# The Morse index and the Jacobi-field form of the semiclassical prefactor

## Premises

I work with $f$ coordinates and the Lagrangian $\tfrac12\dot q^{T}m\,\dot q-V(q)$. The mass matrix $m$ is constant, symmetric and positive definite, with inverse $G=m^{-1}$. The potential $V$ is smooth and independent of time. A dot is a derivative with respect to the running time $s$, which goes from $0$ to $t$.

I fix one classical path $q(s)$, a solution of $m\ddot q=-\nabla V$ with momentum $p=m\dot q$. Its initial values are $q'$ and $p'$, its final values are $q$ and $p$ without an argument, and its action is $S$. By $V''(s)$ I mean the matrix of second derivatives of $V$ at the point $q(s)$.

The response of the path to its initial momentum, at fixed $q'$, is given by two $f\times f$ blocks of the stability matrix,

$$J(s)\equiv M_{qp}(s)=\frac{\partial q(s)}{\partial p'},\qquad P(s)\equiv M_{pp}(s)=m\dot J(s).$$

I call a time $\tau>0$ *conjugate* if $\det J(\tau)=0$, and I call $k(\tau)=\dim\ker J(\tau)$ its *multiplicity*.

## Problem 1. The second variation and its zero modes

*Expand the action to second order about the path. Find the zero modes of the resulting operator on an interval $[0,\tau]$ with fixed ends, and show that $J^TP$ is symmetric.*

**Solution.** I add a variation $\eta(s)$ with $\eta(0)=\eta(t)=0$. The linear term vanishes by the equation of motion, which leaves

$$S[q+\eta]=S+\tfrac12Q_t[\eta]+O(\eta^3),\qquad Q_t[\eta]=\int_0^t\left(\dot\eta^Tm\,\dot\eta-\eta^TV''\eta\right)ds.\tag{1}$$

An integration by parts gives $Q_t=\int_0^t\eta^T\Lambda\eta\,ds$, with the second-variation operator

$$\Lambda=-m\frac{d^2}{ds^2}-V''(s).$$

Next I differentiate the equation of motion with respect to $p'$. Since $q'$ is held fixed, the result is

$$m\ddot J+V''J=0,\qquad J(0)=0,\qquad P(0)=1.\tag{2}$$

The columns of $J$ therefore solve the Jacobi equation $\Lambda\eta=0$, whose solutions are called Jacobi fields. A solution of this linear second-order equation is determined by its initial value and slope. Every Jacobi field with $\eta(0)=0$ is thus of the form $J(s)c$, with the constant vector $c=m\dot\eta(0)$.

Such a field also vanishes at $s=\tau$ if and only if $J(\tau)c=0$. Different vectors $c$ give different fields, so $\Lambda$ has $k(\tau)$ independent zero modes on $[0,\tau]$.

For the symmetry I use $\dot J=GP$ and $\dot P=-V''J$:

$$\frac{d}{ds}\left(J^TP-P^TJ\right)=P^TGP-J^TV''J+J^TV''J-P^TGP=0.$$

The bracket vanishes at $s=0$, and hence

$$J^TP=P^TJ\quad\text{for all }s.\tag{3}$$

## Problem 2. The mixed derivative of the action

*Suppose that $t$ is not conjugate. Express the determinant of $-\partial^2S/\partial q\,\partial q'$ through $J(t)$.*

**Solution.** At fixed $q'$ the map from $p'$ to the end point $q$ has the Jacobian matrix $J(t)$, which is invertible by assumption. The inverse function theorem then gives a smooth function $p'(q,q',t)$ near the chosen path. With it the action becomes a smooth function $S(q,q',t)$ of the end points.

When I move both end points, the integral term in the variation of the action vanishes by the equation of motion. The boundary terms remain:

$$\delta S=p^T\delta q-p'^{\,T}\delta q',\qquad\text{so that}\qquad p'_i=-\frac{\partial S}{\partial q'_i}.$$

I differentiate the last relation with respect to $q_j$ at fixed $q'$. The matrix $\partial p'/\partial q$ is the inverse of $\partial q/\partial p'$, which gives

$$-\frac{\partial^2S}{\partial q'_i\,\partial q_j}=\left[J(t)^{-1}\right]_{ij},\qquad \det\left(-\frac{\partial^2S}{\partial q\,\partial q'}\right)=\frac1{\det M_{qp}(t)}.\tag{4}$$

Interchanging the two derivatives transposes the matrix and leaves the determinant unchanged. By (4), a single initial-value problem, Eq. (2), supplies the mixed derivative of a function defined by a boundary-value problem.

## Problem 3. The order of a zero of the determinant

*Show that $\det J(s)$ has a zero of order $k(\tau)$ at a conjugate time $\tau$. Deduce the sign of $\det J(t)$.*

**Solution.** I write $k=k(\tau)$ and choose a basis $c_1,\dots,c_f$ of unit determinant whose first $k$ vectors span $\ker J(\tau)$. For these vectors Taylor's theorem gives

$$J(s)c_j=(s-\tau)\,GP(\tau)c_j+O\big((s-\tau)^2\big),\qquad j\le k.$$

I take one factor $s-\tau$ out of each of the first $k$ columns of $\det J=\det[Jc_1,\dots,Jc_f]$ and obtain

$$\det J(s)=(s-\tau)^k\Delta+O\big((s-\tau)^{k+1}\big),$$

$$\Delta=\det\left[GPc_1,\dots,GPc_k,\,Jc_{k+1},\dots,Jc_f\right]_{s=\tau}.$$

It remains to show that $\Delta\ne0$. A linear relation between its columns has the form $GPc+Jd=0$, where $c$ lies in the kernel and $d$ in the span of the other basis vectors. I multiply this relation from the left by $(Pc)^T$. By (3) the second term becomes

$$c^TP^TJd=(Jc)^TPd=0,$$

so that $(Pc)^TG\,(Pc)=0$. Since $G$ is positive definite, $Pc=0$. The field $J(s)c$ then has zero value and zero slope at $\tau$, so it vanishes identically and $c=0$. What is left is $Jd=0$, which forces $d=0$ because $d$ lies in a complement of the kernel. The columns are independent, and $\Delta\ne0$.

The order of the zero thus equals the multiplicity, and each conjugate time is isolated. Near the start, (2) gives $J=sG+O(s^3)$, so $\det J$ is positive for small $s>0$. The interval $(0,t]$ therefore contains finitely many conjugate times. Passing a zero of order $k$ multiplies the sign by $(-1)^k$, so for a time $t$ that is not conjugate

$$\operatorname{sign}\det J(t)=(-1)^{\sum_{0<\tau<t}k(\tau)}.\tag{5}$$

## Problem 4. The index theorem

*Let $\nu$ be the number of negative eigenvalues of $\Lambda$ on $[0,t]$ with fixed ends. Prove that $\nu$ equals the number of zeros of $\det J$ in $0<\tau<t$, counted with multiplicity.*

**Solution.** I remove the mass matrix by setting

$$y=m^{1/2}\eta,\qquad W(s)=m^{-1/2}V''(s)\,m^{-1/2},\qquad L=-\frac{d^2}{ds^2}-W(s).$$

Then $Q_t=\int_0^t(|\dot y|^2-y^TWy)\,ds$. With fixed ends, both $\Lambda$ and $L$ are regular self-adjoint Sturm–Liouville operators with discrete spectra bounded below. For each of them the number of negative eigenvalues is the largest dimension of a subspace on which $Q_t$ is negative definite. The two counts agree, and so do the numbers of zero modes.

I now let the length of the interval vary. Let $\lambda_1(\tau)\le\lambda_2(\tau)\le\dots$ be the eigenvalues of $L$ on $[0,\tau]$, with $0<\tau\le t$. The min–max principle states that

$$\lambda_n(\tau)=\min_{\dim\mathcal U=n}\ \max_{y\in\mathcal U,\;y\ne0}\ \frac{Q_\tau}{\int_0^\tau|y|^2ds},$$

where the trial functions vanish at both ends and have a square-integrable derivative. I draw four properties from it.

1. *All eigenvalues are positive on a short interval.* Let $w$ be an upper bound for the eigenvalues of $W(s)$ on $[0,t]$. Wirtinger's inequality, $\int_0^\tau|\dot y|^2ds\ge(\pi/\tau)^2\int_0^\tau|y|^2ds$, gives
$$\lambda_1(\tau)\ge\frac{\pi^2}{\tau^2}-w,\tag{6}$$
which is positive for small $\tau$.

2. *Each eigenvalue is continuous in $\tau$.* With $s=\tau x$, the numbers $\tau^2\lambda_n$ are the eigenvalues of $-d^2/dx^2-\tau^2W(\tau x)$ on the fixed interval $0\le x\le1$. By min–max, a change of the matrix term moves each eigenvalue by no more than the largest norm of that change. The matrix term is continuous in $\tau$, uniformly in $x$.

3. *No eigenvalue increases with $\tau$.* A trial function on a shorter interval, continued by zero, is a trial function on a longer one with the same quotient. The minimum on the longer interval is therefore taken over a larger family of subspaces.

4. *Each eigenvalue vanishes at most once.* If $\lambda_n$ vanished at two times, property 3 would make it vanish at all times between them. By Problem 1 all those times would be conjugate, whereas Problem 3 showed that conjugate times are isolated.

Suppose that $\lambda_n(t)<0$. By properties 1 and 2 this eigenvalue passes through zero at some $\tau<t$, and by property 4 it does so once. Conversely, if $\lambda_n(\tau)=0$ for some $\tau<t$, properties 3 and 4 give $\lambda_n(t)<0$.

The negative eigenvalues at $t$ are thus in one-to-one correspondence with the passages through zero before $t$. By Problem 1, the number of eigenvalues that vanish at $\tau$ is $k(\tau)$. Summing over the conjugate times, I obtain the Morse index theorem:

$$\nu=\sum_{0<\tau<t}\dim\ker M_{qp}(\tau).\tag{7}$$

By Problem 3 the right side is the number of zeros of $\det M_{qp}$ counted with their orders. If $t$ is itself conjugate, it contributes zero eigenvalues, which are not counted in $\nu$.

## Problem 5. The prefactor

*Define the term that the path contributes to the propagator $\langle q|e^{-iHt/\hbar}|q'\rangle$, with $H=\tfrac12p^TGp+V$, as the time-sliced path integral with the action (1) cut off after its quadratic term. Evaluate this term for a time $t$ that is not conjugate.*

**Solution.** I use $N$ slices of length $\epsilon=t/N$ and write $y_j=y(j\epsilon)$ and $W_j=W(j\epsilon)$, with $y_0=y_N=0$. The sliced quadratic form is

$$\sum_{j=0}^{N-1}\frac{|y_{j+1}-y_j|^2}{\epsilon}-\epsilon\sum_{j=1}^{N-1}y_j^TW_jy_j=\frac{y^TAy}{\epsilon}.$$

The matrix $A$ is block tridiagonal, with diagonal blocks $B_j=2-\epsilon^2W_j$ and with minus the unit matrix in the neighbouring blocks.

In mass-weighted coordinates each slice carries the normalisation $(2\pi i\hbar\epsilon)^{-f/2}$, where I fix $i^{1/2}=e^{i\pi/4}$. Normalising the position states with respect to $d^fq$ adds a factor $(\det m)^{1/2}$. The sliced term is then

$$K_N=\frac{(\det m)^{1/2}\,e^{iS/\hbar}}{(2\pi i\hbar\epsilon)^{Nf/2}}\int d^{(N-1)f}y\;\exp\left(\frac{i\,y^TAy}{2\hbar\epsilon}\right).$$

I diagonalise $A$ by an orthogonal transformation. An eigenvalue $\mu\ne0$ contributes the Fresnel integral

$$\int_{-\infty}^{\infty}e^{i\mu x^2/2\hbar\epsilon}\,dx=\left(\frac{2\pi\hbar\epsilon}{|\mu|}\right)^{1/2}e^{i(\pi/4)\operatorname{sign}\mu}.$$

A negative eigenvalue thus gives a factor $e^{-i\pi/2}$ relative to a positive one. If $A$ has $\nu_N$ negative eigenvalues,

$$K_N=\frac{1}{(2\pi i\hbar)^{f/2}}\left(\frac{\det m}{\epsilon^f|\det A|}\right)^{1/2}e^{iS/\hbar-i\pi\nu_N/2}.\tag{8}$$

To find $\det A$ I define $f\times f$ matrices by the recursion

$$U_{j+1}=(2-\epsilon^2W_j)\,U_j-U_{j-1},\qquad U_0=0,\qquad U_1=1.\tag{9}$$

Block Gaussian elimination of $A$ produces the pivots $C_1=B_1$ and $C_j=B_j-C_{j-1}^{-1}$. By induction, (9) gives $C_j=U_{j+1}U_j^{-1}$. The product of the determinants of the pivots telescopes, so that

$$\det A=\det U_N.$$

This step needs invertible $U_j$. For fixed matrices $W_j$ they are invertible at small $\epsilon^2$, where $U_j$ is close to $j$ times the unit matrix. Both sides are polynomials in $\epsilon^2$, so the identity extends to all values.

Equation (9) is the central-difference form of

$$\ddot Y+WY=0,\qquad Y(0)=0,\qquad\dot Y(0)=1,$$

and comparison with (2) shows that the solution is $Y=m^{1/2}Jm^{1/2}$. For smooth $W$ the convergence theorems of the three-point difference scheme give two limits as $N\to\infty$. First, $\epsilon U_N\to Y(t)$, so that

$$\epsilon^f\det A\to\det m\,\det J(t).$$

Second, for each fixed $n$ the $n$th eigenvalue of $A/\epsilon^2$ tends to $\lambda_n(t)$. None of these limits is zero, because $t$ is not conjugate. For large $N$ the lowest $\nu$ eigenvalues of $A$ are therefore negative and the rest are positive, which means $\nu_N=\nu$.

The factor $\det m$ cancels in (8), and with (4) I find

$$K=\frac{e^{iS/\hbar-i\pi\nu/2}}{(2\pi i\hbar)^{f/2}\,|\det M_{qp}(t)|^{1/2}}=\frac{e^{iS/\hbar-i\pi\nu/2}}{(2\pi i\hbar)^{f/2}}\left|\det\left(-\frac{\partial^2S}{\partial q\,\partial q'}\right)\right|^{1/2}.\tag{10}$$

The final value of $\det M_{qp}$ gives the modulus, and its earlier zeros give $\nu$ through (7). By (5) the final sign fixes $\nu$ modulo 2, whereas the phase in (10) depends on $\nu$ modulo 4. The final value alone therefore leaves the sign of $K$ undetermined.

## Problem 6. Two coupled O–H stretches at rest

*Set up a model of the two stretches of the process gas H₂O, and reduce the Jacobi equation for paths on which both bonds have equal length. For the path that rests at the minimum, count the negative eigenvalues and the conjugate times separately, and find the prefactor at* $t$ = 10 fs.

**Solution.** My coordinates are the two bond displacements, $q=(r_1,r_2)$. I assume a fixed angle $\theta$ between the bond directions and leave bending and rotation out of the model. I give the hydrogen atoms the momenta $p_1$ and $p_2$ along their bonds, and the oxygen atom the opposite of their vector sum. Adding the three kinetic energies gives $\tfrac12p^TGp$ with

$$G_{11}=G_{22}=\frac1{m_H}+\frac1{m_O},\qquad G_{12}=G_{21}=\frac{\cos\theta}{m_O}.$$

The bonds are coupled through $G_{12}$. The eigenvectors of $G$ are the symmetric and antisymmetric stretches $(1,\pm1)/\sqrt2$, with eigenvalues $g_\pm=G_{11}\pm G_{12}$. For the potential I assume two Morse bonds,

$$V=v(r_1)+v(r_2),\qquad v(r)=D(1-z)^2,\qquad z=e^{-ar}.$$

The masses are given as $m_H$ = 1.008 amu and $m_O$ = 15.999 amu. The assumed parameters are $\theta$ = 105°, $D$ = 5 eV and $a$ = 2.2 Å⁻¹. All numbers below belong to this model.

Since $(1,1)$ is an eigenvector of $G$, a path that starts with equal displacements and equal momenta keeps $r_1=r_2=r(s)$. Along it $V''$ is the unit matrix times $d^2v/dr^2=2Da^2(2z^2-z)$. The matrix $W$ is then proportional to $G$, and $Y$ is diagonal in the basis of the two stretches, with entries that obey

$$\ddot Y_\pm+\omega_\pm^2\,(2z^2-z)\,Y_\pm=0,\qquad\omega_\pm^2=2Da^2g_\pm,\tag{11}$$

with $Y_\pm(0)=0$ and $\dot Y_\pm(0)=1$. From $Y=m^{1/2}Jm^{1/2}$ I get

$$\det M_{qp}=g_+g_-\,Y_+Y_-.\tag{12}$$

The parameters give $g_+$ = 1.038 amu⁻¹ and $g_-$ = 1.071 amu⁻¹. The angular frequencies are $\omega_+$ = 0.6964 fs⁻¹ and $\omega_-$ = 0.7071 fs⁻¹.

On the resting path $z=1$ and $S=0$, and (11) gives $Y_\pm=\sin(\omega_\pm s)/\omega_\pm$. The conjugate times are $n\pi/\omega_\pm$ with $n=1,2,\dots$ The eigenfunctions of $L$ are $\sin(n\pi s/t)$ in either stretch, with eigenvalues $(n\pi/t)^2-\omega_\pm^2$.

| $n$ | stretch | conjugate time (fs) | eigenvalue of $L$ (fs⁻²) |
|---|---|---|---|
| 1 | antisymmetric | 4.44 | −0.401 |
| 1 | symmetric | 4.51 | −0.386 |
| 2 | antisymmetric | 8.89 | −0.105 |
| 2 | symmetric | 9.02 | −0.0901 |
| 3 | antisymmetric | 13.3 | 0.388 |
| 3 | symmetric | 13.5 | 0.403 |

Four conjugate times precede $t$ and four eigenvalues are negative, so both counts give $\nu=4$. For a right angle, $G_{12}$ would vanish and each pair of simple zeros would merge into a double zero. The determinant would then keep its sign there, while $\nu$ would rise by two.

Equation (12) gives $\det M_{qp}(t)$ = 1.01 fs² amu⁻². With $f=2$ and $\nu=4$, Eq. (10) becomes

$$K=-i\,\mathcal A,\qquad\mathcal A=\frac1{2\pi\hbar\,|\det M_{qp}(t)|^{1/2}},$$

where $\mathcal A$ = 25.0 Å⁻².

I check the phase by propagating the ground state of one stretch in the quadratic part of the potential. I measure its mass-weighted coordinate $x$ in units of $\sqrt{\hbar/\omega}$ and write $\chi=\omega t=n\pi+\chi_0$ with $0<\chi_0<\pi$, so that this stretch has index $n$. The path from $x'$ to $0$ is $x'\sin(\chi-\omega s)/\sin\chi$, and its action is $S/\hbar=\tfrac12x'^2\cot\chi$. Applying (10) to the state $e^{-x'^2/2}$ gives at the origin

$$\frac{e^{-in\pi/2}}{(2\pi i\sin\chi_0)^{1/2}}\int_{-\infty}^{\infty}e^{-(1-i\cot\chi_0)x'^2/2}\,dx'=e^{-in\pi/2}\,e^{-i\chi_0/2}=e^{-i\omega t/2}.$$

This is the phase required by the ground-state energy $\hbar\omega/2$, and the index supplies the part $e^{-in\pi/2}$ of it.

## Problem 7. The vibrating molecule

*In the same model, release both bonds from rest at their inner turning point with total energy* $E$ = 2.5 eV. *Find the index and the term (10) of this path at the same time $t$.*

**Solution.** On the symmetric line the energy is $E=\dot r^2/g_++2D(1-z)^2$. I set $\gamma=\sqrt{E/2D}$, which is less than one here, and $X=e^{ar}=1/z$. The energy equation and its time derivative become

$$\dot X^2=\omega_+^2\left[\gamma^2X^2-(X-1)^2\right],\qquad\ddot X=\omega_+^2\left[1-(1-\gamma^2)X\right].$$

The second equation is linear. The inner turning point is $X=1/(1+\gamma)$, and the solution that starts there from rest gives

$$z(s)=\frac{1-\gamma^2}{1-\gamma\cos\Omega s},\qquad\Omega=\omega_+\sqrt{1-\gamma^2}.\tag{13}$$

Here $\gamma$ = 0.500 and $\Omega$ = 0.603 fs⁻¹. Each bond displacement starts at −0.184 Å and ends at −0.170 Å. The Lagrangian equals $E-2V$, so the action is

$$S=Et-4D\int_0^t(1-z)^2ds,$$

and quadrature gives $S/\hbar$ = −1.44.

**Symmetric stretch.** Differentiating the equation of motion $\ddot r=-g_+\,dv/dr$ with respect to time shows that $\dot r$ solves (11) with the plus sign. It vanishes at $s=0$, because the path starts at a turning point. I normalise its initial slope and find

$$Y_+(s)=\frac{\dot r(s)}{\ddot r(0)}=\frac{(1-\gamma)\sin\Omega s}{\Omega\,(1-\gamma\cos\Omega s)}.\tag{14}$$

Its zeros are the turning times $n\pi/\Omega$. The first lies at 5.21 fs and the second, at 10.4 fs, comes after $t$. The symmetric stretch contributes one to the index.

**Antisymmetric stretch.** Here I integrate (11) by the recursion (9), with $W_j=\omega_-^2(2z^2-z)$ evaluated from (13) at $s=j\epsilon$. I use 50 slices and then 100 slices. The error of the central-difference scheme expands in even powers of $\epsilon$, so I remove its $\epsilon^2$ term by forming $(4Y_{\rm fine}-Y_{\rm coarse})/3$. As a control I treat the symmetric stretch in the same way, and the result agrees with (14) to one part in a thousand at each tabulated time.

| $s/t$ | $Y_+$ from (14) (fs) | $Y_+$ from (9) (fs) | $Y_-$ from (9) (fs) |
|---|---|---|---|
| 1/5 | 0.943 | 0.943 | 0.916 |
| 2/5 | 0.402 | 0.402 | 0.333 |
| 3/5 | −0.263 | −0.263 | −0.370 |
| 4/5 | −0.873 | −0.873 | −1.00 |
| 1 | −0.402 | −0.402 | −0.390 |

To count zeros from this table I have to exclude a pair of them between two entries. Between two zeros a time $\ell$ apart, $Y_-$ is a zero mode with fixed ends. The bound (6), applied to that interval, then requires $\ell\ge\pi/\sqrt w$.

On the path, $z$ lies between $1-\gamma$ and $1+\gamma$, and $2z^2-z$ is largest at the upper end. I can therefore take

$$w=\omega_-^2(1+\gamma)(1+2\gamma),$$

which puts successive zeros at least 2.57 fs apart. This exceeds the spacing $t/5$ of the table. Each interval thus holds at most one zero, and the first holds none besides $s=0$.

The zeros of a nontrivial solution of (11) are simple, so each appears as a change of sign. The column for $Y_-$ changes sign once, between $2t/5$ and $3t/5$. The antisymmetric stretch contributes one to the index, and (7) gives $\nu=2$.

**The eigenvalue count.** I compare this with the spectrum of $A/\epsilon^2$ for 50 slices. The two lowest eigenvalues of the symmetric stretch are −0.074 fs⁻² and 0.10 fs⁻². Those of the antisymmetric stretch are −0.084 fs⁻² and 0.090 fs⁻². Each stretch has one negative eigenvalue, in agreement with the count of zeros.

**The term in the propagator.** The last row of the table and (12) give $\det M_{qp}(t)$ = 0.174 fs² amu⁻². By (4), the determinant of $-\partial^2S/\partial q\,\partial q'$ is then 5.74 amu² fs⁻². With $f=2$ and $\nu=2$, Eq. (10) becomes

$$K=+i\,\mathcal A\,e^{iS/\hbar},$$

where now $\mathcal A$ = 60.0 Å⁻².

At the same time $t$, the resting path and the vibrating path both have a positive $\det M_{qp}(t)$. The first has passed four conjugate times and the second two, so their prefactors have opposite signs.

Each of the fields $Y_\pm(s)$ crosses zero twice before $t$ = 10 fs on the resting path, but only once on the vibrating path with $E$ = 2.5 eV. The curves show $\sin(\omega_\pm s)/\omega_\pm$ and Eq. (14), and the points are the tabulated values of $Y_-$. Both fields end positive on the first path and both end negative on the second, so the final product $Y_+Y_-$ in (12) has the same sign although the indices differ by two.

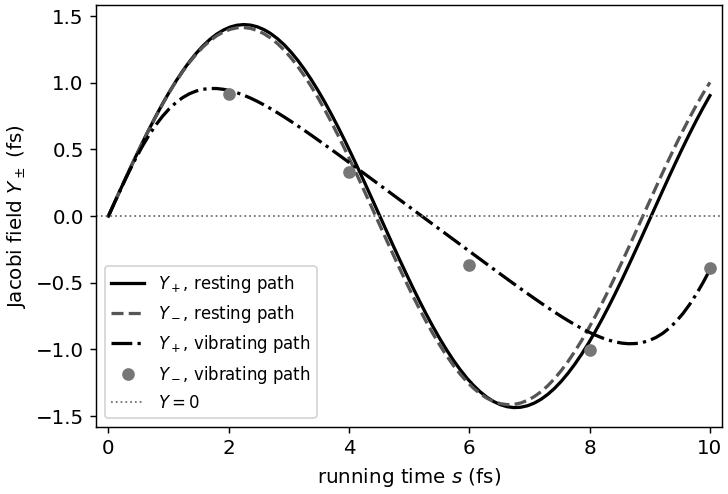

